## Appendix: Block structure and slopes of Tanabe–Sugano matrices

### 1. Premises and conventions

$N$ electrons occupy five real $d$ orbitals with one common radial function. A regular octahedral field puts the $t_2$ orbitals $\xi=yz,\ \eta=zx,\ \zeta=xy$ at $-4Dq$ and the $e$ orbitals $u=3z^2-r^2,\ v=x^2-y^2$ at $+6Dq$; $\Delta=10Dq$. Spin–orbit coupling is left out, and the Coulomb integrals do not depend on $\Delta$ (Section 6 gives them a pressure dependence of their own). A bar marks spin down, and $|abc|$ is a normalised determinant. With the Coulomb energy as kernel,

$$(ab|cd)=\iint \phi_a(1)\phi_b(1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\phi_c(2)\phi_d(2),\quad J_{ab}=(aa|bb),\quad K_{ab}=(ab|ab).$$

### 2. Blocks and slopes

The Hamiltonian commutes with total spin and with the cubic rotation group $O$. By Schur's lemma it links only states of equal $S,M_S,\Gamma$ and equal row of $\Gamma$, and its elements do not depend on $M_S$ or the row. The number $\hat n_e$ of $e$ electrons also commutes with spin and $O$, so the basis of each block can be sorted by configurations $t_2^{m}e^{n}$ with $m+n=N$. The field part is then diagonal:

$$(6n-4m)Dq=\Delta\left(n-\tfrac{2N}{5}\right).$$

The Coulomb operator acts on two electrons. By the Slater–Condon rules it has no element between determinants that differ in more than two spin orbitals, so it links only configurations with $|n-n'|\le 2$. Each block is

$$H=\Delta\left(\hat n_e-\tfrac{2N}{5}\right)+W,\qquad \frac{\partial W}{\partial\Delta}=0 .$$

Let $H\psi=E\psi$ with $\langle\psi|\psi\rangle=1$ and $E$ nondegenerate in the block. Differentiating $E=\langle\psi|H|\psi\rangle$ gives $\langle\psi|\partial_\Delta H|\psi\rangle+E\,\partial_\Delta\langle\psi|\psi\rangle$, and the last term vanishes. Hence

$$\boxed{\frac{dE}{d(10Dq)}=\langle \hat n_e\rangle-\frac{2N}{5}},\qquad \sum_iE_i=\operatorname{tr}W+\Delta\sum_i\left(n_i-\tfrac{2N}{5}\right).$$

The block trace is linear in $Dq$. If all basis states of a block share one $n$, each of its levels is linear too.

### 3. Coulomb integrals

Write $\phi_a\propto \mathbf r^{T}Q_a\mathbf r/r^2$ with symmetric traceless matrices normalised to $\operatorname{tr}Q_aQ_b=2\delta_{ab}$. Then $Q_\zeta$ has entries 1 at $xy$ and $yx$ (cyclically for $\xi,\eta$), $Q_u=\operatorname{diag}(-1,-1,2)/\sqrt3$ and $Q_v=\operatorname{diag}(1,-1,0)$. Let $T_{ab}=\tfrac12(Q_aQ_b+Q_bQ_a)$.

The products $\phi_a\phi_b$ span the symmetric square of $L=2$, which contains $L=0,2,4$ once each. A rotation-invariant symmetric form on it therefore has three constants. Three independent invariants give

$$(ab|cd)=\alpha\,\delta_{ab}\delta_{cd}+\beta(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})+\gamma\operatorname{tr}(T_{ab}T_{cd}).$$

Racah's parameters are fixed by $K_{\zeta v}=C$, $K_{\zeta u}=4B+C$, $J_{\zeta\zeta}=A+4B+3C$. Since $T_{\zeta v}=0$, $T_{\zeta u}=-Q_\zeta/\sqrt3$ and $\operatorname{tr}Q_\zeta^4=2$, these say $\beta=C$, $\beta+\tfrac23\gamma=4B+C$ and $\alpha+2\beta+2\gamma=A+4B+3C$. So $\beta=C$, $\gamma=6B$, $\alpha=A-8B+C$.

The remaining products are $T_{\xi\eta}=\tfrac12Q_\zeta$ (and cyclic), $T_{\xi u}=Q_\xi/(2\sqrt3)$, $T_{\eta u}=Q_\eta/(2\sqrt3)$, $T_{\xi v}=-\tfrac12Q_\xi$, $T_{\eta v}=\tfrac12Q_\eta$, $T_{uv}=-Q_v/\sqrt3$. Insertion gives $J_{aa}=A+4B+3C$ for every orbital, and

| pair | $J-A$ | $K$ |
|---|---|---|
| $\xi\eta,\ \eta\zeta,\ \zeta\xi$ | $-2B+C$ | $3B+C$ |
| $\zeta u,\ uv$ | $-4B+C$ | $4B+C$ |
| $\zeta v$ | $4B+C$ | $C$ |
| $\xi u,\ \eta u$ | $2B+C$ | $B+C$ |
| $\xi v,\ \eta v$ | $-2B+C$ | $3B+C$ |

together with

$$\begin{aligned}(\xi\xi|uv)&=-(\eta\eta|uv)=2\sqrt3B, & (\xi u|\xi v)&=-(\eta u|\eta v)=-\sqrt3B,\\ (\xi\eta|\zeta u)&=-2\sqrt3B, & (\xi\zeta|\eta u)&=(\eta\zeta|\xi u)=\sqrt3B,\\ (\xi\eta|\zeta v)&=0, & (\xi\zeta|\eta v)&=-(\eta\zeta|\xi v)=3B.\end{aligned}$$

### 4. The field-independent quartets of $d^5$

The twofold rotations about $x,y,z$ leave $A_1,A_2,E$ invariant and no vector of $T_1,T_2$. A determinant is invariant under them when the occupations of $\xi,\eta,\zeta$ are all even or all odd. At $M_S=\tfrac32$ there is one spin-down electron, hence at most one doubly occupied orbital. With five electrons this forces $\xi,\eta,\zeta$ to be singly occupied. Every $^4A_1$, $^4A_2$ and $^4E$ thus has $n=2=2N/5$ and zero slope, as has $^6A_1=|\xi\eta\zeta uv|$.

For the energies, let $|k\rangle$ be this determinant with the spin of orbital $k$ reversed. The reversed electron loses four exchange terms, and interchanging two opposite spins gives $-K$:

$$\langle k|H|k\rangle-E(^6A_1)=\sum_{j\ne k}K_{kj}=10B+4C,\qquad \langle k|H|l\rangle=-K_{kl}.$$

The fourfold rotation about $z$ maps $\xi\to-\eta,\ \eta\to\xi,\ \zeta\to-\zeta,\ u\to u,\ v\to-v$. The two other determinants of the sector, $|\xi\eta\zeta u\bar u|$ and $|\xi\eta\zeta v\bar v|$, are odd under it. The even states are $|\zeta\rangle,|u\rangle,|v\rangle,|\xi\rangle+|\eta\rangle$. They contain two $A_1$ states: the sum of all $|k\rangle$, which is the sextet, and the orthogonal quartet $2(|\xi\rangle+|\eta\rangle+|\zeta\rangle)-3(|u\rangle+|v\rangle)$. Acting with the matrix on the latter gives $10B+5C$.

The remaining two even states are $^4E$: $(|\xi\rangle+|\eta\rangle-2|\zeta\rangle)/\sqrt6$ and $(|u\rangle-|v\rangle)/\sqrt2$. Their matrix above $^6A_1$ is

$$\begin{pmatrix}13B+5C&2\sqrt3B\\2\sqrt3B&14B+5C\end{pmatrix},\qquad E=\left(\tfrac{27}{2}\pm\tfrac72\right)B+5C .$$

So $^4A_1$ and one $^4E$ lie at $10B+5C$, the other $^4E$ at $17B+5C$, for every $Dq$. At $\Delta=0$ the quartet terms are $P,D,F,G$, from coupling a spin-up hole with $L=2$ to a spin-down electron with $L=2$. Of these $G$ contains $A_1+E$, $D$ contains $E$, and $P,F$ contain neither. The level shared with $^4A_1$ is therefore $^4E(G)$, and the other is $^4E(D)$.

### 5. The levels of $d^3$

The ground-configuration quartet $^4A_2=|\xi\eta\zeta|$ has Coulomb energy $3(J_{\xi\eta}-K_{\xi\eta})=3(A-5B)$. Among spin-up determinants that transform like $\zeta$ under the twofold rotations, $|\xi\eta v|$ alone is odd under the fourfold one, which marks it as $^4T_2$. Its Coulomb energy $J_{\xi\eta}+2J_{\xi v}-K_{\xi\eta}-2K_{\xi v}$ is again $3(A-5B)$. Hence

$$E(^4T_2)-E(^4A_2)=\Delta .$$

For $^2E$ take the row that is even under the fourfold rotation. With $b_k=|k\bar ku|$ and $c_k=|k\bar kv|$, its four states are

$$\begin{aligned}a&=\tfrac1{\sqrt2}\left(|\bar\xi\eta\zeta|-|\xi\bar\eta\zeta|\right),\qquad s=\tfrac1{\sqrt3}(b_\xi+b_\eta+b_\zeta),\\ p&=\tfrac1{\sqrt2}\left[-\tfrac{1}{\sqrt6}(2b_\zeta-b_\xi-b_\eta)+\tfrac1{\sqrt2}(c_\xi-c_\eta)\right],\qquad d=|v\bar vu|.\end{aligned}$$

The fifth even state, $p$ with its first sign reversed, is the scalar product of two $E$ pairs, hence $^2A_1$, and decouples. The Slater–Condon rules give, with the common term in $A$ omitted:

- Diagonal: $a$: $-6B+3C$; $b_\zeta$ and $d$: $-8B+4C$; $b_\xi,b_\eta$: $7B+4C$; $c_\xi,c_\eta$: $-3B+4C$.
- Within $t_2^2e$: $\langle b_k|b_l\rangle_W=\langle c_\xi|c_\eta\rangle_W=3B+C$ for $k\neq l$; $\langle b_\xi|c_\xi\rangle_W=-\langle b_\eta|c_\eta\rangle_W=2(\xi\xi|uv)-(\xi u|\xi v)=5\sqrt3B$.
- With $d$: $b_\zeta$: $C$; $b_\xi,b_\eta$: $3B+C$; $c_\xi$: $\sqrt3B$; $c_\eta$: $-\sqrt3B$.
- With $a$: $b_\zeta$: $\sqrt6B$; $b_\xi,b_\eta$: $[(\xi\zeta|\eta u)-2(\xi\eta|\zeta u)]/\sqrt2=5\sqrt{3/2}\,B$; $c_\xi$: $3B/\sqrt2$; $c_\eta$: $-3B/\sqrt2$; $d$: 0, as three electrons differ.

Here $\langle\cdot|\cdot\rangle_W$ denotes an element of $W$. Combining these and subtracting $E(^4A_2)$ yields, in the order $a,s,p,d$,

$$\begin{pmatrix}9B+3C&6\sqrt2B&3\sqrt2B&0\\ 6\sqrt2B&\Delta+23B+6C&10B&\sqrt3(2B+C)\\ 3\sqrt2B&10B&\Delta+14B+3C&2\sqrt3B\\ 0&\sqrt3(2B+C)&2\sqrt3B&3\Delta+7B+4C\end{pmatrix}.$$

Let $\varepsilon$ be its lowest eigenvalue and $(x_a,x_s,x_p,x_d)$ the normalised eigenvector. Since $^4A_2$ has $n=0$, the slope theorem gives

$$\nu\equiv\frac{\partial\varepsilon}{\partial\Delta}=x_s^2+x_p^2+3x_d^2 .$$

### 6. Pressure shift of $^4T_2$ against $^2E$ in ruby

The chromium centre in aluminium oxide is modelled as a $d^3$ ion in a regular octahedral field. Assumed parameters are $\Delta=$ 18000 cm$^{-1}$, $B=$ 650 cm$^{-1}$, $C=$ 3000 cm$^{-1}$, a bulk modulus $K_0=$ 250 GPa and a relative decrease of both $B$ and $C$ by $\kappa=$ 0.001 GPa$^{-1}$. The model also assumes $\Delta\propto R^{-5}$ with ion–ligand distance $R\propto V^{1/3}$, so at zero pressure $d\ln\Delta/dP=5/(3K_0)$.

The matrix is homogeneous of degree one in $(\Delta,B,C)$. Euler's theorem gives $B\,\partial_B\varepsilon+C\,\partial_C\varepsilon=\varepsilon-\nu\Delta$, and therefore

$$\frac{dE(^4T_2)}{dP}=\frac{5\Delta}{3K_0},\qquad \frac{d\varepsilon}{dP}=\nu\,\frac{5\Delta}{3K_0}-\kappa(\varepsilon-\nu\Delta),$$

both energies being measured from $^4A_2$.

The lowest $^2E$ level flattens as $\Delta$ grows, whereas $^4T_2$ keeps rising with unit slope. Both energies above $^4A_2$ are plotted against $\Delta$ at zero pressure, with $B=$ 650 cm$^{-1}$ and $C=$ 3000 cm$^{-1}$ held fixed. The levels cross to the left of the vertical line at the assumed $\Delta=$ 18000 cm$^{-1}$, where $^2E$ is the lower of the two.

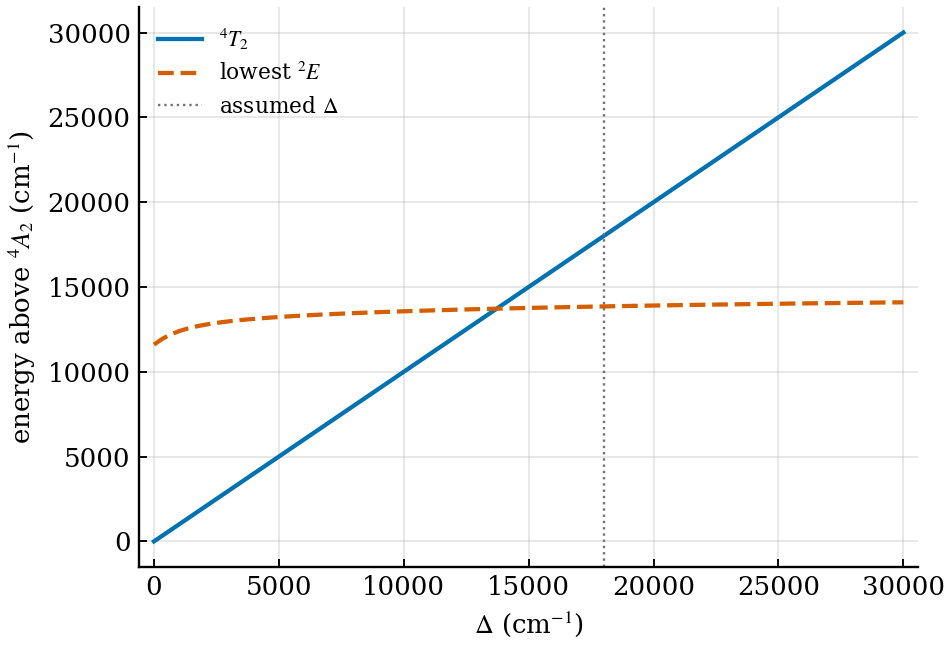

Diagonalisation gives $\varepsilon=$ 1.385 × 10⁴ cm$^{-1}$ and $\nu=$ 0.0271. The shifts are

| level | shift in cm$^{-1}$ GPa$^{-1}$ |
|---|---|
| $^4T_2$ | 120 |
| $^2E$ | −10.1 |

In this model $^4T_2$ moves up under pressure and $^2E$ moves down: the field term $\nu\,5\Delta/(3K_0)$ raises $^2E$ by 3.25 cm$^{-1}$ GPa$^{-1}$, and the falling Coulomb parameters outweigh it. At fixed $B$ and $C$, a small spread $\delta\Delta$ among centres spreads the $^4T_2$ energy by $\delta\Delta$ and the $^2E$ energy by $\nu\,\delta\Delta$, to first order. The energy spread due to $\delta\Delta$ is thus larger for $^4T_2$ than for $^2E$ by the factor $1/\nu=$ 37.0.